# Flash fluence scaling and preheat control of peak temperature

A square flash heats one face of a thick wafer. This guide derives the peak temperature, the fluence needed to reach a chosen peak, and the effect of errors in fluence and preheat. At each **Predict** prompt, stop and commit to an answer before reading on.

## Premises and conventions

- Depth $x$ is measured into the wafer from the lit face at $x=0$. Heat flows along $x$ only.
- The conductivity $k$, density $\rho$ and specific heat $c$ are constant. The diffusivity is $D=k/(\rho c)$.
- The wafer starts at the uniform preheat temperature $T_0$. The temperature rise is $\theta=T-T_0$.
- Light is absorbed in the plane $x=0$. The face loses no heat during the flash or the cooling considered here, and no phase change occurs.
- $F$ is the *absorbed* energy per area. It arrives at the constant flux $q=F/t_p$ for $0<t<t_p$, and the flux is zero afterwards.
- The wafer is first treated as the half-space $x\ge 0$. Step 5 derives a bound on the effect of finite thickness.

Under these premises the rise obeys

$$\frac{\partial\theta}{\partial t}=D\,\frac{\partial^2\theta}{\partial x^2}.$$

## Step 1: one instantaneous release of heat

Release an energy $Q$ per area at the face at time zero.

**Predict:** as the heat spreads, how does the surface temperature rise depend on time?

The heated depth grows as $\sqrt{Dt}$ while the energy stays fixed, which suggests a surface rise proportional to $1/\sqrt t$. The full candidate is

$$g(x,t)=\frac{Q}{\rho c\sqrt{\pi Dt}}\,e^{-x^2/(4Dt)}.$$

Check it against the heat equation. Its derivatives are

$$\frac{\partial g}{\partial t}=g\left(\frac{x^2}{4Dt^2}-\frac{1}{2t}\right),\qquad
\frac{\partial^2 g}{\partial x^2}=g\left(\frac{x^2}{4D^2t^2}-\frac{1}{2Dt}\right).$$

Multiplying the second by $D$ gives the first, so the equation holds. The candidate also meets three further conditions:

- The slope $\partial g/\partial x=-xg/(2Dt)$ vanishes at $x=0$, so no heat leaves through the face.
- Since $\int_0^\infty e^{-x^2/(4Dt)}dx=\sqrt{\pi Dt}$, the stored energy is $\rho c\int_0^\infty g\,dx=Q$ at every $t>0$.
- As $t\to0^+$, $g\to0$ at every fixed $x>0$, so the energy starts at the face.

At the surface, $\rho c\sqrt D=\sqrt{k\rho c}$ gives

$$g(0,t)=\frac{Q}{\sqrt{\pi k\rho c\,t}}.$$

## Step 2: build the flash from releases

The heat equation and its boundary condition are linear, so the rises from successive releases add. During a short interval $ds$ at time $s$, the flash releases $q\,ds$ per area. At a later time $t$ this heat has spread for the lag $u=t-s$. During the flash, therefore,

$$\theta(0,t)=\int_0^t\frac{q\,du}{\sqrt{\pi k\rho c\,u}}
=\frac{2q\sqrt t}{\sqrt{\pi k\rho c}},\qquad 0\le t\le t_p.$$

**Predict:** when is the surface hottest: at the end of the flash, or later?

The expression above increases throughout the flash. After the flash, the contributing lags run from $t-t_p$ to $t$, so

$$\theta(0,t)=\frac{2q}{\sqrt{\pi k\rho c}}\left(\sqrt t-\sqrt{t-t_p}\right),\qquad t>t_p.$$

The time derivative of the bracket is

$$\frac{1}{2\sqrt t}-\frac{1}{2\sqrt{t-t_p}}<0.$$

The surface therefore peaks at $t=t_p$. No deeper point is hotter at any time, because the factor $e^{-x^2/(4Du)}$ in each contribution is at most 1. Setting $t=t_p$ and $q=F/t_p$ gives the peak temperature of the whole wafer:

$$\boxed{T_p=T_0+\frac{2F}{\sqrt{\pi k\rho c\,t_p}}}$$

## Step 3: fluence for a chosen peak

**Predict:** the flash is made four times longer, with $T_0$ and the target $T_p$ unchanged. Does the required fluence stay the same, double or quadruple?

Solve the boxed result for $F$:

$$F=\frac{T_p-T_0}{2}\sqrt{\pi k\rho c\,t_p}.$$

It doubles. For fixed material constants, $F\propto(T_p-T_0)\sqrt{t_p}$. The required flux is

$$q=\frac{F}{t_p}=\frac{T_p-T_0}{2}\sqrt{\frac{\pi k\rho c}{t_p}},$$

so it halves in the same change. The longer flash needs more energy but less power.

Preheating lowers the required fluence through the factor $T_p-T_0$. If the preheat is raised from $T_{0a}$ to $T_{0b}$, with both below $T_p$, the fluence for the same peak and duration changes by

$$\frac{F_b}{F_a}=\frac{T_p-T_{0b}}{T_p-T_{0a}}.$$

## Step 4: errors in preheat and fluence

Hold $t_p$ and the material constants fixed, and write $T_p=T_0+AF$ with $A=2/\sqrt{\pi k\rho c\,t_p}$. Let the preheat change by $\delta T_0$ and the absorbed fluence by $\delta F$, independently of each other.

**Predict:** which error has an effect on the peak that depends on the chosen preheat?

Subtract the original peak from the changed one:

$$\delta T_p=\left[T_0+\delta T_0+A(F+\delta F)\right]-\left[T_0+AF\right]=\delta T_0+A\,\delta F.$$

Because $A=(T_p-T_0)/F$,

$$\boxed{\delta T_p=\delta T_0+(T_p-T_0)\frac{\delta F}{F}}$$

A preheat error passes to the peak degree for degree. A fractional fluence error is multiplied by the flash rise $T_p-T_0$. A higher preheat at the same target peak thus reduces the effect of a given fractional fluence error, but leaves the effect of a given preheat error unchanged. The relation also holds for finite changes within the premises, since $T_p$ is linear in $T_0$ and $F$.

To cancel a known preheat error, set $\delta T_p=0$:

$$\frac{\delta F}{F}=-\frac{\delta T_0}{T_p-T_0}.$$

**Predict:** now let the duration increase slightly. Does the peak rise or fall?

The answer depends on what is held fixed. Differentiating the peak formula with respect to all three controls gives, to first order,

$$dT_p=dT_0+(T_p-T_0)\left(\frac{dF}{F}-\frac{dt_p}{2t_p}\right).$$

At fixed $T_0$ and fluence, a longer flash lowers the peak. At fixed $T_0$ and flux, $F=qt_p$ gives $dF/F=dt_p/t_p$, so the bracket becomes $+dt_p/(2t_p)$ and the peak rises.

## Step 5: how thick is thick?

Give the wafer a thickness $L$ and an insulated back face. A single release at the front then produces

$$g_L(x,t)=\frac{Q}{\rho c\sqrt{\pi Dt}}\sum_{n=-\infty}^{\infty}e^{-(x-2nL)^2/(4Dt)}.$$

Each term solves the heat equation. The sum is symmetric about $x=0$ and about $x=L$, so its slope vanishes at both faces. Its energy between the faces is $Q$: over a full period $2L$ the terms together contain $2Q$, and symmetry places half of that in the wafer.

At the front face,

$$\frac{g_L(0,u)}{g(0,u)}=1+2\sum_{n=1}^{\infty}e^{-n^2L^2/(Du)}.$$

**Predict:** which lag during the flash gives the largest correction?

Each exponential grows with $u$, so the longest lag, $u=t_p$, gives the largest. Define $r=e^{-L^2/(Dt_p)}$. Since $r<1$ and $n^2\ge n$, a geometric series bounds the sum. The fractional increase $\varepsilon$ of the surface rise at the end of the flash therefore satisfies

$$0<\varepsilon\le\frac{2r}{1-r}.$$

The half-space result applies at the end of the flash when this bound is small compared with the fractional accuracy required.

## Numerical illustration

Flash a model silicon wafer from a room temperature of 25 °C to 1200 °C in 0.5 ms. Take constant assumed values: conductivity 50 W/(m K), volumetric heat capacity $\rho c$ of 2 J/(cm³ K) and thickness 0.775 mm. The results belong to this model.

**Predict:** will a fluence error of 1 % or a preheat error of 5 K shift the peak more?

The flash must supply a rise of 1175 K. The required absorbed fluence is

$$F=\frac{T_p-T_0}{2}\sqrt{\pi k\rho c\,t_p},$$

which gives 23.3 J/cm². Dividing by the duration gives an absorbed flux of 4.66 × 10⁴ W/cm².

The required fluence climbs steeply for short flashes and more gently for long ones, and a higher preheat lowers it at every duration. The curves give the absorbed fluence $F$ against the flash duration $t_p$ for three preheat temperatures $T_0$, with the peak held at 1200 °C, $k$ at 50 W/(m K) and $\rho c$ at 2 J/(cm³ K). Along each curve, a flash four times longer needs twice the fluence.

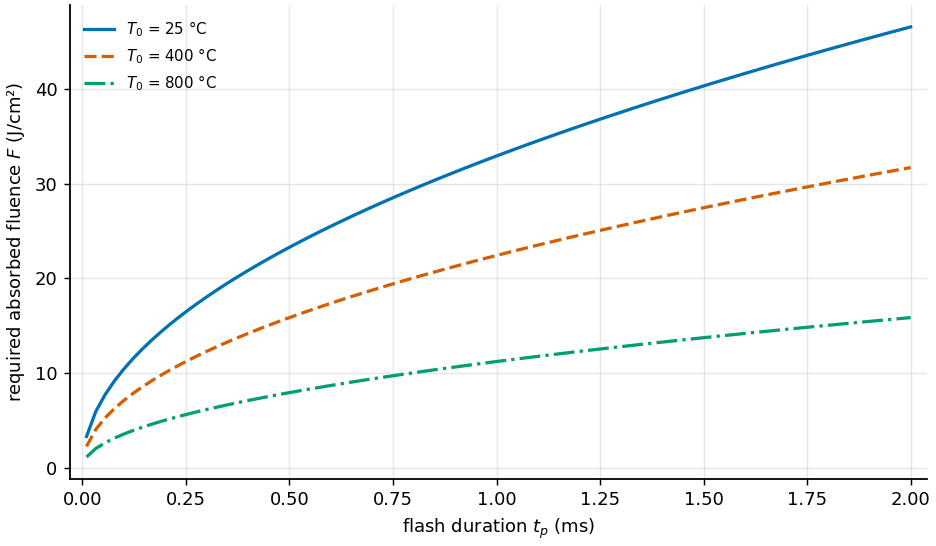

The diffusion length $\sqrt{Dt_p}$ is 0.112 mm. The thickness bound $2r/(1-r)$ is 2.7 × 10⁻²¹, so the half-space formula serves for this model.

An absorbed fluence that is 1 % too high raises the peak by 11.8 K. A preheat that is 5 K too high raises it by 5 K, so the fluence error matters more here. Together they raise the peak by 16.8 K. To cancel the preheat error alone, reduce the absorbed fluence by 0.426 %.